For a diatomic molecule with rotational term $B_vJ(J+1)$, the statement annotated here is

$$B_v=B_e-\alpha_e\left(v+\tfrac12\right),\qquad \alpha_e=-\frac{6B_e^2}{\omega_e}(1+a_1),\tag{1}$$

together with its form for a Morse curve, the Pekeris relation

$$\alpha_e^{\rm P}=\frac{6}{\omega_e}\left[\sqrt{\omega_ex_e\,B_e^3}-B_e^2\right].\tag{2}$$

**At the symbols.** The nuclei, of reduced mass $\mu$, move nonrelativistically on one Born–Oppenheimer curve of a $^1\Sigma$ state with its minimum at $r_e$. Energies are divided by $hc$, so the harmonic constant $\omega_e$ and $B_e=\hbar/(4\pi c\mu r_e^2)$ are wavenumbers. With $x=(r-r_e)/r_e$ and $K=J(J+1)$, the Hamiltonian acting on $r$ times the radial wavefunction is

$$H=-B_e\frac{d^2}{dx^2}+V(x)+\frac{B_eK}{(1+x)^2},\qquad V=\frac{\omega_e^2}{4B_e}x^2\left(1+a_1x+a_2x^2+\dots\right).$$

This defines the pure numbers $a_1$ and $a_2$.

**At the small parameter.** Put $x=\lambda q$ with $\lambda^2=2B_e/\omega_e$. Then

$$H=\frac{\omega_e}{2}\left(-\frac{d^2}{dq^2}+q^2+a_1\lambda q^3+a_2\lambda^2q^4+\dots\right)+B_eK\left(1-2\lambda q+3\lambda^2q^2-\dots\right).\tag{3}$$

All expansions below are perturbation series in $\lambda$ at fixed $v$ and fixed $a_1,a_2,\dots$ The harmonic states $|v\rangle$ have the matrix elements

$$\langle v+1|q|v\rangle=\sqrt{\frac{v+1}{2}},\qquad \langle v|q^2|v\rangle=v+\tfrac12,\qquad \langle v+1|q^3|v\rangle=3\left(\frac{v+1}{2}\right)^{3/2}.$$

**At the meaning of $B_v$.** We define $B_v$ as the slope $\partial E_v/\partial K$ at $K=0$. By the Hellmann–Feynman theorem,

$$B_v=B_e\left\langle(1+x)^{-2}\right\rangle_v=B_e\left(1-2\lambda\langle q\rangle_v+3\lambda^2\langle q^2\rangle_v-\dots\right),\tag{4}$$

with averages taken in the nonrotating anharmonic state. To order $\lambda^2$, the harmonic state suffices for $\langle q^2\rangle_v$. The average $\langle q\rangle_v$ needs the state to first order in $\lambda$, which involves $a_1$ but not $a_2$. Reversing the signs of both $\lambda$ and $q$ leaves (3) unchanged, so odd powers of $\lambda$ drop out and the remainder in $B_v/B_e$ is of order $\lambda^4$.

**At the smallest model.** Keep the potential through $q^3$ and the rotational term through $q^2$. A single basis function $|0\rangle$ misses $a_1$, because $\langle0|q^3|0\rangle=0$. With the two functions $|0\rangle$ and $|1\rangle$,

$$H_2=\begin{pmatrix}\frac12\omega_e+B_eK\left(1+\frac32\lambda^2\right)&W\\[2pt] W&\frac32\omega_e+B_eK\left(1+\frac92\lambda^2\right)\end{pmatrix},\qquad W=\frac{\lambda}{\sqrt2}\left(\tfrac34a_1\omega_e-2B_eK\right).$$

Anharmonicity and centrifugal force enter the same element $W$, so $W^2$ contains a cross term proportional to $a_1K$. The eigenvalues are

$$E_\mp=\omega_e+B_eK(1+3\lambda^2)\mp\sqrt{\tfrac14\left(\omega_e+3\lambda^2B_eK\right)^2+W^2},$$

and their slopes at $K=0$ are

$$B_\mp=B_e\left[1+3\lambda^2\mp\frac{3\lambda^2(1-a_1)}{2s}\right],\qquad s=\sqrt{1+\tfrac98a_1^2\lambda^2}.$$

The lower level represents $v=0$, for which (1) reads $\alpha_e=2(B_e-B_0)$. The model gives

$$2(B_e-B_-)=\frac{6B_e^2}{\omega_e}\left[\frac{1-a_1}{s}-2\right].\tag{5}$$

As $\lambda\to0$, $s\to1$ and the bracket becomes $-(1+a_1)$. Two basis functions thus reproduce the coefficient in (1), with its factor and sign, for any $a_1$.

**At the factor $v+\frac12$.** The operator $q$ connects $|v\rangle$ to its two neighbours and to no other state. First-order perturbation theory in the cubic term, with energy denominators $-\omega_e$ for $|v+1\rangle$ and $+\omega_e$ for $|v-1\rangle$, therefore gives

$$\langle q\rangle_v=-\tfrac34a_1\lambda\left[(v+1)^2-v^2\right]=-\tfrac32a_1\lambda\left(v+\tfrac12\right).$$

The terms in $v^2$ cancel between the neighbours. Inserting this in (4),

$$B_v=B_e\left[1+3\lambda^2(1+a_1)\left(v+\tfrac12\right)+O(\lambda^4)\right],$$

which is (1), since $3\lambda^2B_e=6B_e^2/\omega_e$.

Three basis functions suffice for any $v$, and two for $v=0$, which has no lower neighbour. The upper level of $H_2$ lacks its neighbour $|2\rangle$. To order $\lambda^2$ its slope is $B_e(1+\frac92\lambda^2-\frac32a_1\lambda^2)$, and the missing neighbour supplies the $6a_1\lambda^2B_e$ that turns this into $B_1$.

**At the sign.** The 1 in $1+a_1$ comes from $\langle q^2\rangle_v$: because $1/r^2$ is convex, spreading about a fixed mean raises $B_v$. A harmonic curve therefore has $\alpha_e=-6B_e^2/\omega_e$, which is negative. The $a_1$ comes from the shift of the mean bond length, which is outward for $a_1<0$ and then lowers $B_v$. The shift wins, and $\alpha_e$ is positive, when $a_1<-1$. Replacing $\langle r^{-2}\rangle$ by $\langle r\rangle^{-2}$ would lose the 1.

**At the entry of $\omega_ex_e$.** This constant is defined by the term $-\omega_ex_e(v+\frac12)^2$ in the nonrotating levels. Its calculation needs two more matrix elements,

$$\langle v|q^4|v\rangle=\tfrac32\left(v+\tfrac12\right)^2+\tfrac38,\qquad \langle v+3|q^3|v\rangle=\sqrt{(v+1)(v+2)(v+3)/8}.$$

The quartic term in first order and the cubic term in second order, summed over $v\pm1$ and $v\pm3$, shift the level by

$$B_ea_2\left[\tfrac32\left(v+\tfrac12\right)^2+\tfrac38\right]-\tfrac12B_ea_1^2\left[\tfrac{15}{4}\left(v+\tfrac12\right)^2+\tfrac7{16}\right].$$

To leading order, then,

$$\omega_ex_e=B_e\left(\tfrac{15}{8}a_1^2-\tfrac32a_2\right).\tag{6}$$

One constant cannot fix both $a_1$ and $a_2$. A prediction of $\alpha_e$ from $\omega_ex_e$ needs a relation between them.

**At the Morse curve.** The curve $V=D(1-e^{-\beta x})^2$, with $\beta>0$, supplies that relation. Its expansion is

$$V=D\beta^2x^2\left(1-\beta x+\tfrac7{12}\beta^2x^2-\dots\right),$$

so $a_1=-\beta$ and $a_2=\frac7{12}a_1^2$. Equation (6) becomes $\omega_ex_e=B_e\beta^2$, whence

$$a_1=-\sqrt{\omega_ex_e/B_e},\qquad \alpha_e^{\rm P}=\frac{6B_e^2}{\omega_e}(\beta-1).$$

This is (2). It is positive when $\omega_ex_e>B_e$. The derivation used two properties of the curve, $a_1<0$ and $a_2=\frac7{12}a_1^2$, so (2) holds at this order for any curve that shares them, whatever its dissociation energy.

**At the numbers.** Take a model of HCl with atomic masses 1.008 amu and 34.969 amu and the assumed round parameters $r_e$ = 1.3 Å, $\omega_e$ = 3000 cm⁻¹ and $\omega_ex_e$ = 50 cm⁻¹. The results belong to this model and are not data on the real molecule.

They are $B_e$ = 10.18 cm⁻¹, $\lambda$ = 0.0824 and, for a Morse curve, $\beta$ = 2.216. The shift of the mean length contributes 0.4594 cm⁻¹ to $\alpha_e$, and the spreading takes away 0.2073 cm⁻¹.

For a comparison that avoids the expansion in $\lambda$, the Hamiltonian with the full Morse curve and the full factor $(1+x)^{-2}$ is diagonalised in a basis of sinc functions, on a grid of spacing 0.3 from $q=-5$ to $q=7$. The slopes $B_v$ are central differences between $B_eK/\omega_e$ = ±0.005. The last column repeats each calculation with $\lambda$ halved and $\beta$ fixed.

| Calculation | Value (cm⁻¹) | Ratio to (2) | Ratio to (2) at $\lambda/2$ |
|---|---|---|---|
| Pekeris relation (2) | 0.2521 | 1 | 1 |
| Two functions, $2(B_e-B_-)$ from (5) | 0.2399 | 0.9518 | 0.9877 |
| Grid, $B_0-B_1$ | 0.2544 | 1.0091 | 1.0023 |

Halving $\lambda$ reduces both departures about fourfold, in agreement with a relative remainder of order $\lambda^2$.

The plot below shows $\alpha_e$ against $a_1$ at the model's $B_e$ = 10.18 cm⁻¹ and $\omega_e$ = 3000 cm⁻¹, with the Morse value $a_1$ = −2.216 marked. Equation (1) is the sum of the shift term, proportional to $-a_1$, and the constant negative spreading term, and it changes sign at $a_1=-1$, where the two cancel. The two-function result (5) agrees with it at $a_1=0$ and falls increasingly below it as $|a_1|$, and with it $s$, grows.

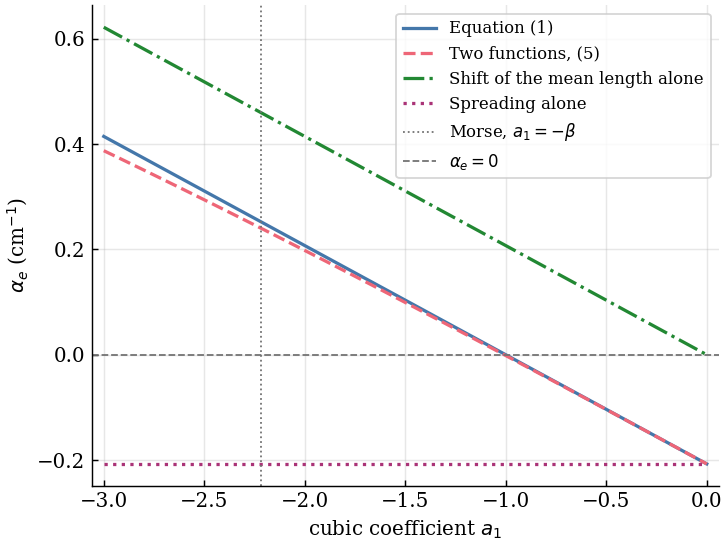

**At the comparison with a spectrum.** In the band $v=0\to1$, let $R(J)$ and $P(J)$ be the wavenumbers of the lines $J\to J+1$ and $J\to J-1$. With rotational terms taken linear in $K$,

$$R(0)-P(2)=6B_0,\qquad R(1)-P(1)=6B_1.$$

Four lines thus give $\alpha_e=B_0-B_1$ at the order of (1), with no assumption of a Morse shape. Equations (1) and (6) then invert to

$$a_1=-1-\frac{\alpha_e\omega_e}{6B_e^2},\qquad a_2=\tfrac54a_1^2-\frac{2\,\omega_ex_e}{3B_e}.$$

Suppose a made-up reading $\alpha_e$ = 0.28 cm⁻¹, with the model's $B_e$, $\omega_e$ and $\omega_ex_e$ unchanged. It gives $a_1$ = −2.35 and $a_2/a_1^2$ = 0.657, against the Morse value 0.583. The reading exceeds the Pekeris estimate by 11.1 %, while $|a_1|$ exceeds $\beta=\sqrt{\omega_ex_e/B_e}$ by 6.1 %. The two percentages are related by

$$\frac{\alpha_e-\alpha_e^{\rm P}}{\alpha_e^{\rm P}}=\frac{\beta}{\beta-1}\,\frac{|a_1|-\beta}{\beta},$$

so the partial cancellation of shift and spreading magnifies a relative error in $a_1$ by the factor $\beta/(\beta-1)$, here 1.82. At this order, comparing (2) with a measured $\alpha_e$ tests whether the quartic and cubic coefficients of the curve obey $a_2=\frac7{12}a_1^2$.